# Free-volume law for acid diffusivity during deprotection

## Statement

Let $x$ be the fraction of protected repeat units that have been deprotected, $0\le x\le 1$. If the diffusivity of the photoacid follows

$$D=A\,e^{-B/f},\qquad f(x)=f_0+g\,x ,$$

with $A$, $B$, $f_0$ and $g$ positive and independent of $x$, then

$$\boxed{\;L(x)\equiv\ln\frac{D(x)}{D(0)}=\frac{B\,g\,x}{f_0\,(f_0+g\,x)}\;}$$

Here $f$ is the reduced free volume, defined below, $f_0$ is its value before deprotection, $g$ is its gain on complete deprotection, and $B$ is the reduced void volume that an acid molecule needs in order to move.

Four properties follow.

1. **Initial exponential.** To first order in $x$, $L=\beta x$ with $\beta=Bg/f_0^2$, so that $D\simeq D(0)\,e^{\beta x}$.
2. **Levelling of the logarithm.** $L$ rises with $x$ at a falling slope. Its largest value is $L(1)=Bg/[f_0(f_0+g)]$, which lies below $B/f_0$.
3. **Shape of $D$ itself.** $D(x)$ curves upwards where $f<B/2$ and downwards where $f>B/2$. The levelling of $L$ therefore does not imply a levelling of $D$.
4. **Straight-line form.** For $x>0$, $x/L$ is linear in $x$, with intercept $f_0^2/(Bg)$ and slope $f_0/B$.

## Premises and conventions

The polymer is poly(hydroxystyrene) whose hydroxyl groups carry tert-butoxycarbonyl groups. With $\mathrm{R}$ for the rest of the repeat unit, acid catalyses

$$\mathrm{R{-}O{-}CO{-}O{-}C(CH_3)_3\;\longrightarrow\;R{-}OH+CO_2+CH_2{=}C(CH_3)_2 .}$$

The model rests on these premises:

- **P1.** The temperature is constant. Carbon dioxide and isobutene leave the film as they form, and they take up no volume in it.
- **P2.** Every repeat unit is protected at $x=0$. Each deprotection event lowers the occupied volume by $\Delta_o$ and the total film volume by $\Delta_c$, with $\Delta_o>\Delta_c$. Both are the same for all events.
- **P3.** Free volume is shared among a large number of repeat units without cost in energy. Equal intervals of void volume have equal prior weight, and the void distribution is the one of largest entropy at the given mean.
- **P4.** An acid molecule attempts steps of length $\ell$ at a rate $\nu$. An attempt succeeds if the void offered to it has at least the volume $v^*$. The voids offered are independent draws from the distribution of P3, and successive steps have independent, isotropic directions. The quantities $\ell$, $\nu$ and $v^*$ do not depend on $x$.

**Convention for $f$.** Let $V_0$ be the film volume per repeat unit at $x=0$, and let $\bar v(x)$ be the mean free volume per repeat unit. Then $f=\bar v/V_0$. The reference volume $V_0$ stays fixed while the film contracts, so $f$ is a fraction of the initial volume and not of the current one.

## Proof

### Step 1: free volume is linear in $x$

Write $\bar v_0=\bar v(0)$. Per repeat unit, the occupied volume at $x=0$ is $V_0-\bar v_0$. By P2, the total and occupied volumes at $x$ are

$$V(x)=V_0-\Delta_c\,x,\qquad V_{\rm occ}(x)=V_0-\bar v_0-\Delta_o\,x .$$

Their difference is the free volume:

$$\bar v(x)=\bar v_0+(\Delta_o-\Delta_c)\,x .$$

Division by $V_0$ gives $f=f_0+gx$ with

$$f_0=\frac{\bar v_0}{V_0},\qquad g=\frac{\Delta_o-\Delta_c}{V_0}>0 .$$

The gain $g$ thus measures the vacated volume that contraction has not removed.

### Step 2: the void distribution is exponential

Measure void volume in units of its mean, $s=v/\bar v$. A candidate density $q(s)$ on $s\ge0$ satisfies $\int q\,ds=1$ and $\int s\,q\,ds=1$. Compare it with $p(s)=e^{-s}$, which satisfies both conditions. Since $\ln y\le y-1$ for $y>0$,

$$\int q\ln\frac{p}{q}\,ds\le\int_{q>0}(p-q)\,ds\le 0 .$$

Because $\ln p=-s$, it follows that

$$-\int q\ln q\,ds\le-\int q\ln p\,ds=\int s\,q\,ds=1 .$$

The entropy of $p$ itself is $\int s\,e^{-s}ds=1$, so $p$ reaches the bound. Equality in $\ln y\le y-1$ requires $y=1$, hence $q=p$ apart from a set of measure zero. The distribution required by P3 is therefore $e^{-s}$.

### Step 3: the diffusivity

The probability that an offered void is large enough is

$$P=\int_{v^*/\bar v}^{\infty}e^{-s}\,ds=e^{-v^*/\bar v}.$$

In a time $t$ the mean number of successful steps is $\nu P t$. Their directions are independent and isotropic, so the cross terms average to zero and the mean squared displacement in three dimensions is $\ell^2\nu P t$. Equating this to $6Dt$ gives

$$D=\frac{\ell^2\nu}{6}\,e^{-v^*/\bar v}=A\,e^{-B/f},\qquad A=\frac{\ell^2\nu}{6},\qquad B=\frac{v^*}{V_0}.$$

The last form uses $\bar v=fV_0$. By P4, $A$ and $B$ are independent of $x$.

### Step 4: the ratio

The prefactor cancels from $D(x)/D(0)$:

$$L(x)=-\frac{B}{f_0+gx}+\frac{B}{f_0}
=B\,\frac{(f_0+gx)-f_0}{f_0(f_0+gx)}
=\frac{Bgx}{f_0(f_0+gx)} .$$

This is the stated law. $\blacksquare$

## Proof of the four properties

**Initial exponential and its range.** Differentiation gives

$$\frac{dL}{dx}=\frac{Bg}{(f_0+gx)^2},$$

which equals $\beta=Bg/f_0^2$ at $x=0$. To find how far the exponential form carries, set $r=gx/f_0$. Then $\beta x=(B/f_0)\,r$ and $L=(B/f_0)\,r/(1+r)$, so

$$\beta x-L=\frac{B}{f_0}\,\frac{r^2}{1+r}.$$

The right side is positive for $x>0$ and increases with $r$. The exponential form therefore overestimates $D$ by a factor that grows with $x$. The factor reaches a chosen value $e^{\delta}$, with $\delta>0$, when $r^2=\eta(1+r)$, where $\eta=\delta f_0/B$. The positive root gives

$$x_\delta=\frac{f_0}{g}\,\frac{\eta+\sqrt{\eta^2+4\eta}}{2}.$$

If $x_\delta\ge1$, the overestimate stays within $e^\delta$ over the whole range of $x$.

**Levelling of the logarithm.** The slope is positive, and

$$\frac{d^2L}{dx^2}=-\frac{2Bg^2}{(f_0+gx)^3}<0 .$$

Hence $L$ is increasing and concave, and its maximum on $0\le x\le1$ is at $x=1$. Since $g/(f_0+g)<1$, this maximum is below $B/f_0$. The value $B/f_0$ is the limit of the formula for $gx/f_0\to\infty$. At finite $g$ and $x\le1$ it is not attained.

**Shape of $D$.** Two differentiations of $D=Ae^{-B/f}$, with $df/dx=g$, give

$$\frac{d^2D}{dx^2}=g^2D\,\frac{B\,(B-2f)}{f^4}.$$

The sign is that of $B-2f$, which proves the third property.

**Straight-line form.** Inverting the law for $x>0$ gives

$$\frac{x}{L}=\frac{f_0(f_0+gx)}{Bg}=\frac{f_0^2}{Bg}+\frac{f_0}{B}\,x .$$

With slope $m$ and intercept $i$, the parameters follow as $f_0/B=m$ and $g/B=m^2/i$. A common factor in $B$, $f_0$ and $g$ cancels from $L$. Diffusivity ratios therefore determine these two quotients but not the three parameters separately.

## Numerical illustration

Consider a uniformly exposed film of the protected polymer in a bake of 60 s. The following parameters are assumed, so the results belong to the model film.

| Assumed parameter | Value |
|---|---|
| Initial film volume per repeat unit, $V_0$ | 0.35 nm³ |
| Initial free volume per repeat unit, $\bar v_0$ | 0.02 nm³ |
| Occupied volume removed per event, $\Delta_o$ | 0.15 nm³ |
| Contraction per event, $\Delta_c$ | 0.14 nm³ |
| Void volume needed by the acid, $v^*$ | 0.2 nm³ |
| Diffusivity before deprotection, $D(0)$ | 0.05 nm²/s |
| Deprotection rate constant, $k$ | 0.05 s⁻¹ |

**Reduced parameters.** Steps 1 and 3 give $f_0=$ 0.0571, $g=$ 0.0286 and $B=$ 0.571. The initial logarithmic slope is $\beta=$ 5.

**Diffusivity at fixed $x$.** The law and its initial exponential give:

| $x$ | $f$ | $L$ | $D(x)/D(0)$ | $e^{\beta x}$ |
|---|---|---|---|---|
| 1/4 | 0.0643 | 1.11 | 3.04 | 3.49 |
| 1/2 | 0.0714 | 2 | 7.39 | 12.2 |
| 1 | 0.0857 | 3.33 | 28.0 | 148 |

The exponential form overestimates $D$ by a factor of 1.1 at $x_\delta=$ 0.205. Even at full deprotection $f$ is below $B/2=$ 0.286, so $D(x)$ curves upwards over the whole range although $L$ is concave.

How far into the deprotection can the initial exponential stand in for the free-volume law? The plot shows $D(x)/D(0)$ from both on a logarithmic axis, with $f_0=$ 0.0571, $g=$ 0.0286 and $B=$ 0.571 held fixed. The curves start with the same slope and separate steadily as the full law bends below the straight line of the exponential; the vertical line marks $x_\delta$, where the overestimate reaches a factor of 1.1.

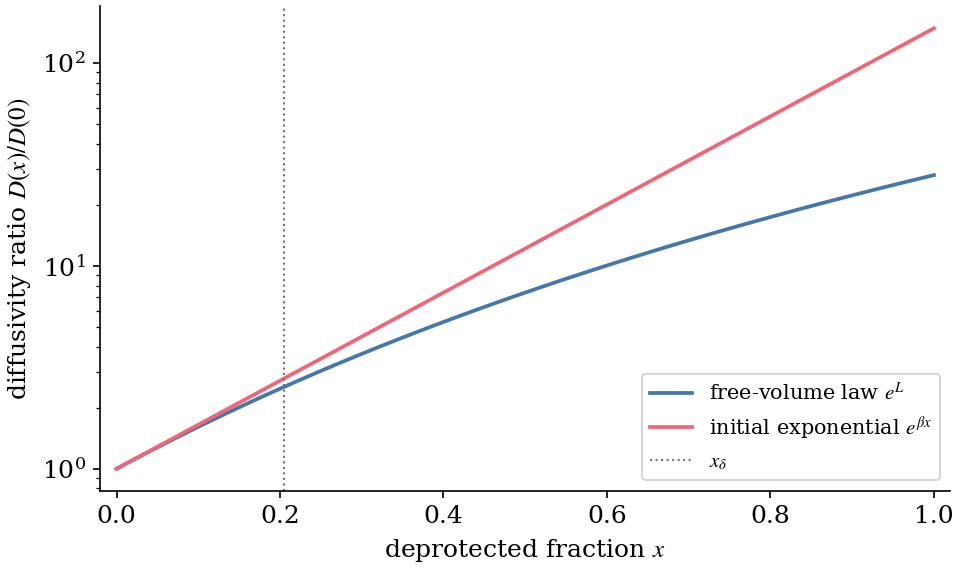

**Displacement during the bake.** Take the acid concentration as uniform and constant, and deprotection as first order in the remaining protected units. Then $dx/dt=k(1-x)$ with $x(0)=0$, hence

$$x(t)=1-e^{-kt}.$$

At the end of the bake $x=$ 0.950. Let the contraction be taken up in the film thickness, and let $\xi$ be a coordinate in the film plane. The normalised density $n(\xi,t)$ of acid molecules that start at $\xi=0$ obeys $\partial n/\partial t=D\,\partial^2n/\partial\xi^2$, where $D$ depends on time but not on position. Two integrations by parts, with boundary terms that vanish for a localised density, give

$$\frac{d\langle\xi^2\rangle}{dt}=D\int\xi^2\frac{\partial^2n}{\partial\xi^2}\,d\xi=2D .$$

For a bake time $t_b$ this integrates to

$$\langle\xi^2\rangle=2D(0)\,t_b\,G,\qquad G=\frac1{t_b}\int_0^{t_b}e^{L(x(t))}\,dt .$$

Numerical integration gives $G=$ 14.9. The root-mean-square displacement along $\xi$ is

$$\sqrt{\langle\xi^2\rangle}=\sqrt{2D(0)\,t_b\,G},$$

which is **9.46 nm**. With the diffusivity held at $D(0)$ it would be 2.45 nm, and with $e^{\beta x}$ in place of $e^{L}$ it would be 17.6 nm. In this model film, deprotection thus lengthens the acid displacement by a factor of 3.86, and the initial exponential, carried through the whole bake, overstates the displacement by a factor of 1.86.